Fourth-power law for the crystalline fraction on quenching: limits and scaling

1. The law

An unbounded melt of uniform temperature T cools at a constant rate Q = −dT/dt through a window Ts ≥ T ≥ Tf of width W. It holds no crystal at Ts, and nucleation and growth stop at Tf. Inside the window, nuclei of zero size appear independently and at random, at the steady rate I(T) per unit time and untransformed volume. Each grows isotropically at a speed u(T), whatever its size, until it meets other grains. Both functions are smooth and positive in the window and independent of Q. The sign ∫[p,q] denotes an integral from p to q.

The final crystalline fraction is

X = 1 − exp(−Y),  Y = (Qc/Q)⁴,  (1)

where

Qc⁴ = (4π/3)M₃,  Mₖ = ∫[Tf,Ts] I(T) G(T)ᵏ dT,  G(T) = ∫[Tf,T] u(T′) dT′.  (2)

Proof. Let nuclei also appear inside existing crystal. Since all spheres grow at the same speed, these added nuclei stay within the transformed region and leave X unchanged. A nucleus born at time t reaches the final radius R(t) = ∫u dt′, taken from t to the end of cooling. A given point stays amorphous if no nucleus is born within R(t) of it at any time t. The number of such births has a Poisson distribution with mean

Y = (4π/3) ∫ I R³ dt,  (3)

so the probability of none is exp(−Y). At constant rate, R = G/Q and an interval dT supplies I dT/Q nuclei per volume, which turns (3) into (1) and (2).

2. Dimensional analysis

Let I and u have amplitudes I₀ and u₀ and fixed shapes as functions of (T − Tf)/W. Then Y is proportional to I₀u₀³(W/Q)⁴, and

Qc ∝ W I₀^(1/4) u₀^(3/4).

The radii at Q = Qc scale as (u₀/I₀)^(1/4). Stretching any cooling history in time by a factor κ multiplies Y by κ⁴.

Proof. The four quantities I₀, u₀, W and Q involve length, time and temperature, and form one independent dimensionless group. Length cancels in I₀u₀³, of dimension time⁻⁴, so the group is I₀u₀³(W/Q)⁴. By (3), Y is linear in I₀ and hence in this group. The radii scale as u₀W/Q. A stretch multiplies dt and each of the three factors R in (3) by κ.

A tenfold increase of I₀ therefore raises Qc by a factor 1.78, and a tenfold increase of u₀ raises it by 5.62.

3. Cooling rate

For Q ≫ Qc, X = (Qc/Q)⁴ − ½(Qc/Q)⁸ + …. For Q ≪ Qc, the amorphous remainder exp[−(Qc/Q)⁴] vanishes faster than any power of Q. The crossover is Q = Qc, where X = 0.632 and X changes most steeply with ln Q. A prescribed fraction X requires

Q = Qc [−ln(1 − X)]^(−1/4).  (4)

Proof. The series and (4) follow by expanding and inverting (1). The slope −dX/d ln Q = 4Y exp(−Y) has its maximum, 4/e, at Y = 1.

By (4), the rates that give X = 0.01 and X = 0.99 differ by a factor 4.63, whatever the shapes of I and u.

4. Window and kinetic widths

Assume, within the window, the model forms

I = I₀ exp[−(T − Tn)²/(2σ²)],  u = u₀ exp[(T − Tn)/θ],  (5)

with a nucleation peak at Tn and positive widths σ and θ. Define

d = Tn − Tf,  s = σ/θ,  a = −d/σ,  b = (Ts − Tn)/σ,  ε = exp(−d/θ),  A = √(2π) σI₀.

With Φ the standard normal cumulative distribution and C(k,j) the binomial coefficient,

Mₖ = A(u₀θ)ᵏ Σ C(k,j) (−ε)^(k−j) exp(j²s²/2) [Φ(b − js) − Φ(a − js)],  (6)

summed over j = 0, …, k. The limits follow, with Tf < Tn < Ts in (b) to (f). Unless stated otherwise, a crossover is placed where the leading correction equals the leading term in magnitude.

(a) Narrow window, W → 0. With I, u and their temperature derivatives I′, u′ taken at Tf,

Qc⁴ = (π/3) I u³W⁴ [1 + (4I′/I + 6u′/u)W/5 + …].

The crossover is W = 5/|4I′/I + 6u′/u|.

(b) Wide window, with −a ≫ 1, b − 3s ≫ 1 and ε ≪ 1:

Qc⁴ = Q∞⁴ [1 − Φ(3s − b) − 3ε exp(−5s²/2) + …],  Q∞⁴ = (4π/3) A(u₀θ)³ exp(9s²/2).  (7)

The weight Iu³ peaks at T* = Tn + 3σ²/θ, above the nucleation peak. The upper end of the window removes half of this weight when Ts falls to T*. The correction from the lower end decays as exp(−d/θ).

(c) Narrow nucleation peak, σ → 0:

M₃ = A G(Tn)³ [1 + 3s²/(1 − ε)² + 3s²/(2(1 − ε)) + …].

For ε ≪ 1 the correction is 9s²/2 and the crossover is σ = √2 θ/3.

(d) Broad nucleation peak, σ → ∞:

M₃ = I₀ (∫[Tf,Ts] G³ dT) [1 − ω²/(2σ²) + …],

where ω² is the mean of (T − Tn)² over the window with weight G³. The crossover is σ = ω/√2.

(e) Nearly constant growth speed, θ → ∞, with σ ≪ d and σ ≪ Ts − Tn:

M₃ = A u₀³ [d³ + 3dσ² − 3(d⁴ − 3σ⁴)/(2θ) + …].

To leading order in σ/d the crossover is θ = 3d/2.

(f) Steep growth speed, θ → 0:

M₃ = (1/3) I(Ts) u(Ts)³ θ⁴ [1 + b/(3s) + …].

Here the nuclei born near Ts control the result. The crossover b = 3s is again T* = Ts.

Proof. With x = (T − Tn)/σ, G = u₀θ[exp(sx) − ε]. Expanding Gᵏ binomially and completing the square in each term gives (6). Its terms j = 3 and j = 2 give (b).

For (a), put y = T − Tf, so that IG³ = Iu³y³[1 + (I′/I + 3u′/(2u))y + …], and integrate from 0 to W. For (c), the Gaussian average of G³ is G³ + (σ²/2)(6Gu² + 3G²u′) + … at Tn, where G = u₀θ(1 − ε). For (d), expand the Gaussian to first order in 1/σ².

For (e), put y = T − Tn, so that G = u₀[d + y + (y² − d²)/(2θ) + …]. Cube this, extend the Gaussian over the whole axis, and use its moments σ² and 3σ⁴. For (f), put y = Ts − T, so that IG³ = I(Ts)u(Ts)³θ³(1 + by/σ + …)exp(−3y/θ) up to exponentially small terms, and integrate over y > 0.

5. Film thickness

Let the material fill a slab of thickness h whose faces neither nucleate crystal nor alter u. The exponent then depends on depth. Its thickness average Ȳ and the mean crystalline fraction X̄ satisfy X̄ ≤ 1 − exp(−Ȳ), with equality to first order in the exponent.

For a thick film or fast quench, Qh ≥ G(Ts),

Ȳ = (Qc/Q)⁴ [1 − 3M₄/(8M₃Qh)].  (8)

For a thin film or slow quench, Qh → 0,

Ȳ = (πhM₂/Q³) [1 − M₀Q²h²/(6M₂) + …].  (9)

The fourth power thus becomes a third power. The leading terms cross at

h = h× = 4M₃/(3M₂Q).

For every Qh, the two-term expressions in (8) and (9) are lower bounds on Ȳ.

Proof. A straight path between two points of the slab stays inside it. The argument of Section 1 therefore holds at each depth, with the sphere replaced by its part inside the slab. If V̄(R) is the thickness average of that volume,

Ȳ = (1/Q) ∫[Tf,Ts] I V̄(G/Q) dT.  (10)

A section of the sphere at distance z from its centre has area π(R² − z²), and the separation z of two depths has density 2(h − z)/h². Hence V̄ = (2π/h)∫(h − z)(R² − z²) dz, from 0 to the smaller of R and h:

V̄ = 4πR³/3 − πR⁴/(2h) for R ≤ h,  V̄ = πR²h − πh³/6 for R ≥ h.  (11)

The first form gives (8) and the second gives (9). Used on the wrong side of R = h, either form falls short by π|R − h|³(h + 3R)/(6h), which proves the lower bounds. In (9) this shortfall is at most πh³/6 per nucleus, and it concerns a share of the nuclei that vanishes as Qh → 0. The inequality for X̄ follows from the concavity of 1 − exp(−Y).

6. Trailing edge on a thick oxide

Let the film rest on an oxide of thickness L, with constant conductivity and thermal diffusivity D, whose far face is held at T₀ < Tf. The model film has a uniform temperature, no heat capacity and no latent heat, and all its heat flows into the oxide. A laterally uniform heating power holds it in a steady state at Tp > Ts, then falls linearly to zero over a trailing edge of duration te. Define

ΔT = Tp − T₀,  Q = ΔT/te,  τ = L²/D,  λ = π²/(4τ),  tc = ΔT/Qc.

Here Y is the bulk exponent (3) for the actual history, and Y₀ = (Qc/Q)⁴ = (te/tc)⁴.

Long edge. If te ≥ τΔT/[3(Tf − T₀)], then

Y₀ ≤ Y ≤ Y₀ [1 − exp(−te/t×)]⁻⁴,  t× = ΔT/[λ(Tp − Ts)].  (12)

The fourth-power law in te is therefore approached exponentially beyond the crossover time t×. For te ≫ t× the leading correction is

Y/Y₀ − 1 = (1/M₃) ∫[Tf,Ts] I {δG³ + 3G² ∫[Tf,T] δu dT′} dT,  (13)

with δ(T) = (8/π²) exp{−λ[(Tp − T)/Q + τ/3]}.

Short edge. As te/τ → 0, Y tends to a limit that is independent of te, proportional to τ⁴, and at most {Qc/[λ(Tf − T₀)]}⁴. The relative correction is of order (te/τ)².

Proof. After an abrupt switch-off, the linear temperature profile in the oxide decays in the modes cos(mπζ/(2L)), where ζ is the depth and m is odd. Its coefficients are 8ΔT/(π²m²), so the film temperature is T₀ + ΔT S(t), with

S(t) = Σ [8/(π²m²)] exp(−m²λt).  (14)

Here S(0) = 1, S ≤ exp(−λt) and ∫[0,∞] S dt = τ/3. A linear edge is a superposition of small steps, so for t ≤ te

−dT/dt = Q[1 − S(t)].  (15)

The film lags the ideal ramp by less than τ/3, and the condition on te makes it reach Tf before the edge ends. It enters the window no earlier than (Tp − Ts)/Q, so S ≤ exp(−te/t×) inside the window. Each of the four time integrations in (3) gains a factor 1/(1 − S), which proves (12). Expanding these factors to first order, with the mode m = 1 and the lag τ/3, gives (13).

For an abrupt switch-off the history depends on t/τ alone, so Y ∝ τ⁴ by Section 2. Every mode decays at least at the rate λ, so −dT/dt ≥ λ(Tf − T₀) in the window, which gives the bound. After a short edge, S is replaced by its mean over an interval te, namely S + te²S″/24 + … at time t − te/2, with S″ = d²S/dt². The time shift leaves Y unchanged, and the next term is of order (te/τ)².

7. Numbers for a model Ge–Sb–Te film

The film is a model with the assumed parameters I₀ = 10³⁰ m⁻³ s⁻¹, u₀ = 0.1 m/s, Tn = 650 K, σ = 30 K, θ = 50 K, Ts = 800 K and Tf = 450 K. The oxide has an assumed diffusivity D = 10⁻⁶ m²/s. The conditions are h = 50 nm, L = 200 nm, Tp = 1000 K and T₀ = 300 K. All results below belong to this model.

Kinetics. Equations (2) and (6) give Qc = 6.64 × 10⁸ K/s, so tc = 1050 ns. The weight Iu³ peaks at T* = 704 K, inside the window. In (7), Q∞ = 6.68 × 10⁸ K/s, and the upper and lower ends reduce Qc⁴ by the fractions 6.9 × 10⁻⁴ and 0.022. The width σ exceeds the crossover value √2 θ/3 = 23.6 K, and the factor exp(9s²/2) is 5.05.

The bulk law (4) gives these rates and edges:

X = 0.01:  Q = 2.10 × 10⁹ K/s,  te = 334 ns
X = 1/2:  Q = 7.28 × 10⁸ K/s,  te = 962 ns
X = 0.99:  Q = 4.53 × 10⁸ K/s,  te = 1540 ns

Thickness. At Q = Qc, where the bulk exponent is 1, the crossover thickness is h× = 24.7 nm. For h = 50 nm, integration of (10) gives Ȳ = 0.804, against the lower bound 0.801 from (8). At h = h× it gives 0.632. For h = 5 nm it gives 0.196, against 0.195 from (9).

The thickness h is varied in the figure at fixed Q = Qc and unchanged kinetic parameters, and Ȳ from (10) is compared with the leading terms of (8) and (9). Thin films follow the line Ȳ = h/h×, while thick films approach the bulk exponent 1 slowly, with a deficit proportional to 1/h. The full result lies below both limits and passes smoothly between them, reaching 0.632 where they cross at h× = 24.7 nm.

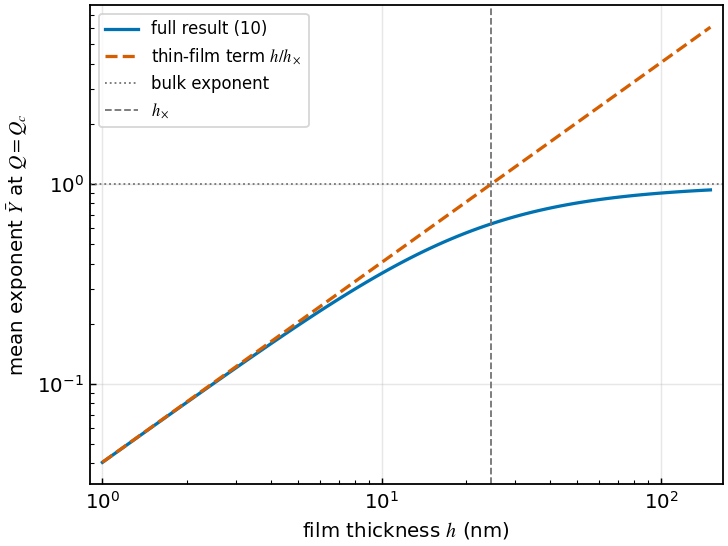

Range of the fourth power. The oxide has τ = 40 ns and t× = 56.7 ns, and (12) applies for te ≥ 62.2 ns. The crossover thickness h× reaches 50 nm at te = 2140 ns. The fourth-power range lies between t× and this time, and it contains all three tabulated edges. An abrupt switch-off leaves a bulk exponent of at most 2.7 × 10⁻⁵.

Quench with te = 334 ns. By (12), the thermal lag raises Y by a fraction of at most 0.011, and the leading correction (13) is 1.9 × 10⁻⁴. The condition Qh ≥ G(Ts) holds, so by (8) the faces multiply the exponent by 0.937. Since V̄/R³ in (11) decreases with R, the upper factor in (12) also bounds the effect of the lag on Ȳ. The two factors together give X̄ ≤ 0.00948, below the bulk value 0.01.